# Runaway time from halogen depletion in an excimer discharge

## Statement

Let $n(t)$ be the electron density and $F(t)$ the density of F$_2$ in a spatially uniform discharge, with $n(0)=n_0>0$ and $F(0)=F_0>0$. Let $k$ be the rate coefficient of dissociative attachment, and write

$$f=\frac{F}{F_0},\qquad \varepsilon=\frac{n_0}{F_0}.$$

If the ionisation frequency equals the initial attachment frequency $kF_0$ and stays at that value while F$_2$ is consumed, the following holds.

**(a) Density relation.** At every time $t\ge 0$,

$$n=n_0+F_0\,(f-1-\ln f).$$

**(b) Time bounds.** The time $t$ at which the electron density reaches a value $n\ge n_0$ satisfies

$$A(n)\;\le\; kF_0\,t\;\le\; A(n)+\ln\frac{n}{n_0},\qquad A(n)=\sqrt{\frac{2F_0}{n_0}}\;\arctan\sqrt{\frac{n}{n_0}-1}.$$

**(c) Runaway time.** Let $t_\beta$ be the time at which $n=\beta F_0$, with $\beta>0$ fixed. As $\varepsilon\to0$,

$$\frac{t_\beta}{t_r}\to 1,\qquad t_r=\frac{\pi}{k\sqrt{2n_0F_0}}.$$

The limit does not depend on $\beta$. To leading order, the electron density therefore reaches every fixed fraction or multiple of $F_0$ at the same time $t_r$, which is called the runaway time.

## Premises

1. Electrons are produced by ionisation at the rate $\nu n$ per volume, with a constant frequency $\nu$.
2. Electrons are lost by dissociative attachment, $e+\mathrm{F_2}\to \mathrm{F}+\mathrm{F^-}$, at the rate $knF$ per volume, with constant $k$. Other electron losses are left out.
3. Each attachment event removes one F$_2$ molecule. Other losses of F$_2$, its re-formation and its supply by gas flow are left out.
4. The discharge starts in balance, so $\nu=kF_0$.

The balances of electrons and of F$_2$ are then

$$\frac{dn}{dt}=k(F_0-F)\,n,\qquad \frac{dF}{dt}=-k\,n\,F.$$

At $t=0$ the first right-hand side vanishes. The second is negative, so F$_2$ falls below $F_0$ and ionisation then exceeds attachment.

## Proof of the density relation

Introduce the depletion variable $u=-\ln f$, so that $F=F_0e^{-u}$ and $u(0)=0$. The F$_2$ balance gives

$$\frac{du}{dt}=-\frac1F\frac{dF}{dt}=k\,n.$$

The electron balance has the form $dn/dt=(\text{a finite factor})\times n$, so $n$ stays positive. Hence $u$ increases with time and can replace $t$ as the independent variable. Dividing the electron balance by $du/dt$ gives

$$\frac{dn}{du}=\frac{k(F_0-F)n}{kn}=F_0\,(1-e^{-u}).$$

Integration from $u=0$, where $n=n_0$, yields

$$n=n_0+F_0\,g(u),\qquad g(u)=e^{-u}-1+u.$$

Since $e^{-u}=f$ and $u=-\ln f$, this is relation (a).

The derivative $g'(u)=1-e^{-u}$ is positive for $u>0$, so $n$ increases with $u$. Because $n\ge n_0$, the equation $du/dt=kn$ gives $u\ge kn_0t$. Thus $u$ grows without bound, and so does $n$. Every density above $n_0$ is reached at one definite time.

## Proof of the time bounds

**Time as an integral.** Substituting the density relation into $du/dt=kn$ and separating variables gives

$$kF_0\,t=\int_0^{u}\frac{du'}{\varepsilon+g(u')}.$$

**Change of variable.** Define $s=\sqrt{2g(u)}$, so that $g=s^2/2$. Differentiation gives $s\,ds=(1-e^{-u})\,du$, and therefore

$$kF_0\,t=\int_0^{S}\frac{h(s)\,ds}{\varepsilon+s^2/2},\qquad h=\frac{s}{1-e^{-u}}.$$

The upper limit follows from the density relation:

$$\frac{S^2}{2}=\frac{n-n_0}{F_0},\qquad \frac{S^2}{2\varepsilon}=\frac{n}{n_0}-1.$$

**Lower bound on $h$.** Consider the difference

$$D(u)=2g(u)-(1-e^{-u})^2.$$

It vanishes at $u=0$, and its derivative is

$$D'(u)=2(1-e^{-u})-2(1-e^{-u})e^{-u}=2(1-e^{-u})^2\ge0.$$

Hence $s^2\ge(1-e^{-u})^2$. Both $s$ and $1-e^{-u}$ are positive for $u>0$, so $h\ge1$.

**Upper bound on $h$.** For $u\ge0$ the inequality $1-e^{-u}\le u$ holds. Integrating it from 0 gives $g(u)\le u^2/2$, hence $s\le u$. Since also $u\le e^u-1$, it follows that $s\le e^u-1$. Multiplication by $e^{-u}$ gives

$$s\,e^{-u}\le 1-e^{-u}.$$

Adding $s(1-e^{-u})$ to both sides turns this into $s\le(1+s)(1-e^{-u})$, which is $h\le1+s$.

**Integration of the bounds.** The two integrals needed are

$$\int_0^S\frac{ds}{\varepsilon+s^2/2}=\sqrt{\frac2\varepsilon}\,\arctan\frac{S}{\sqrt{2\varepsilon}}=A(n),$$

$$\int_0^S\frac{s\,ds}{\varepsilon+s^2/2}=\ln\!\left(1+\frac{S^2}{2\varepsilon}\right)=\ln\frac{n}{n_0}.$$

With $1\le h\le1+s$ they give the bounds (b).

## Proof of the runaway time

Put $n=\beta F_0$, so that $n/n_0=\beta/\varepsilon$, and take $\varepsilon<\beta$. In the same dimensionless units the claimed runaway time is

$$kF_0\,t_r=\frac{\pi F_0}{\sqrt{2n_0F_0}}=\frac{\pi}{\sqrt{2\varepsilon}}.$$

Dividing the bounds (b) by this quantity gives

$$\frac2\pi\arctan\sqrt{\frac\beta\varepsilon-1}\;\le\;\frac{t_\beta}{t_r}\;\le\;\frac2\pi\arctan\sqrt{\frac\beta\varepsilon-1}+\frac{\sqrt{2\varepsilon}}{\pi}\ln\frac\beta\varepsilon.$$

As $\varepsilon\to0$, the arctangent tends to $\pi/2$, and $\sqrt{\varepsilon}\,\ln(\beta/\varepsilon)$ tends to zero. Both outer expressions tend to 1, which proves (c).

## The next term

The logarithm in the upper bound can be replaced by an asymptotic term with a definite coefficient. For small $u$,

$$s=u-\frac{u^2}{6}+O(u^3),\qquad 1-e^{-u}=u-\frac{u^2}{2}+O(u^3).$$

Their quotient is $h=1+u/3+O(u^2)$. Since $u=s+O(s^2)$, this becomes

$$h=1+\frac s3+O(s^2).$$

For fixed $\beta$ the upper limit obeys $S\le\sqrt{2\beta}$. On this finite range $|h-1-s/3|\le Ms^2$ with a constant $M$ independent of $\varepsilon$. The remainder contributes to $kF_0t_\beta$ at most

$$\int_0^S\frac{Ms^2\,ds}{\varepsilon+s^2/2}\le2MS,$$

which stays bounded as $\varepsilon\to0$. The term $s/3$ contributes $\frac13\ln(\beta/\varepsilon)$. Finally,

$$\frac{\pi}{\sqrt{2\varepsilon}}-A(\beta F_0)=\sqrt{\frac2\varepsilon}\,\arctan\sqrt{\frac{\varepsilon}{\beta-\varepsilon}}\le\sqrt{\frac{2}{\beta-\varepsilon}},$$

which is bounded too. Collecting the terms gives

$$kF_0\,t_\beta=\frac{\pi}{\sqrt{2\varepsilon}}+\frac13\ln\frac1\varepsilon+O(1).$$

## Consequences

**Latency.** At $n=2n_0$ the arctangent equals $\pi/4$. The lower bound then gives $t\ge t_r/2$: the electron density does not double before half the runaway time has passed.

**Form of the growth.** For $0\le t<t_r$, solving the lower bound for $n$ gives

$$n(t)\le\frac{n_0}{\cos^2\!\left(kt\sqrt{n_0F_0/2}\right)}.$$

The right-hand side diverges at $t=t_r$. The density itself remains finite there, because $F\ge0$ implies $dn/dt\le kF_0n$ and hence $n\le n_0e^{kF_0t}$. The runaway is thus a steep rise at a finite rate.

**Scaling.** At fixed $k$, $t_r$ varies as $(n_0F_0)^{-1/2}$. Halving the initial F$_2$ density lengthens $t_r$ by the factor $\sqrt2$, provided that the ionisation frequency is reset to the new balance value $kF_0$ and $n_0$ is kept.

## Numerical illustration: a fluorine-lean KrF mixture

Consider a model KrF laser mixture with an F$_2$ mole fraction of 0.03 percent, a total pressure of 3 × 10⁵ Pa and a gas temperature of 300 K. The ideal gas law gives

$$F_0=\frac{x\,p}{k_BT},$$

where $x$ is the mole fraction, $p$ the total pressure and $k_B$ the Boltzmann constant. The result is $F_0=$ 2.17 × 10¹⁶ cm$^{-3}$.

The assumed attachment coefficient is $k=$ 5 × 10⁻⁹ cm$^3$ s$^{-1}$, and the assumed initial electron density is $n_0=$ 10¹⁴ cm$^{-3}$. They give $\varepsilon=$ 0.00460 and a fixed ionisation frequency $kF_0=$ 1.09 × 10⁸ s$^{-1}$.

The runaway formula yields

$$t_r=\frac{\pi}{k\sqrt{2n_0F_0}},$$

that is, $t_r=$ 301 ns.

For comparison, the time integral is evaluated numerically up to two densities. The upper limit $u$ follows in each case from $\varepsilon+g(u)=n/F_0$, and the remaining F$_2$ fraction is $f=e^{-u}$.

| Density reached | Remaining F$_2$ (percent) | Lower bound (ns) | Time from integral (ns) | Upper bound (ns) |
|---|---|---|---|---|
| $n=2n_0$ | 90.7 | 151 | 153 | 157 |
| $n=F_0$ | 15.9 | 288 | 307 | 338 |

The time to reach $n=F_0$ is 1.02 times $t_r$. For this model discharge, with its assumed $k$ and $n_0$, halogen depletion therefore sets the electron runaway at about 300 ns.

The time $t$ at which the electron density reaches $n$ is plotted against $n/n_0$, together with the bounds (b), for $k=$ 5 × 10⁻⁹ cm$^3$ s$^{-1}$, $n_0=$ 10¹⁴ cm$^{-3}$ and $F_0=$ 2.17 × 10¹⁶ cm$^{-3}$. The time from the integral runs between the two bounds and flattens near $t_r$. The first tenfold rise in density takes most of the runaway time, and the next one takes far less.

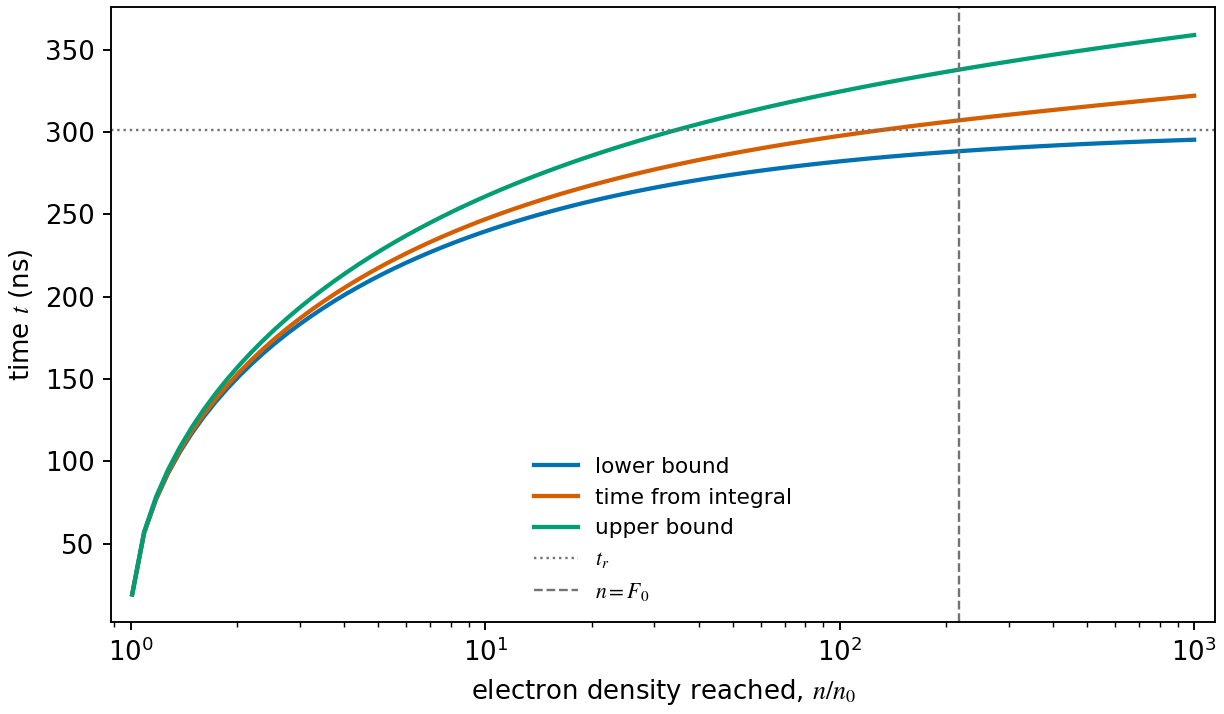

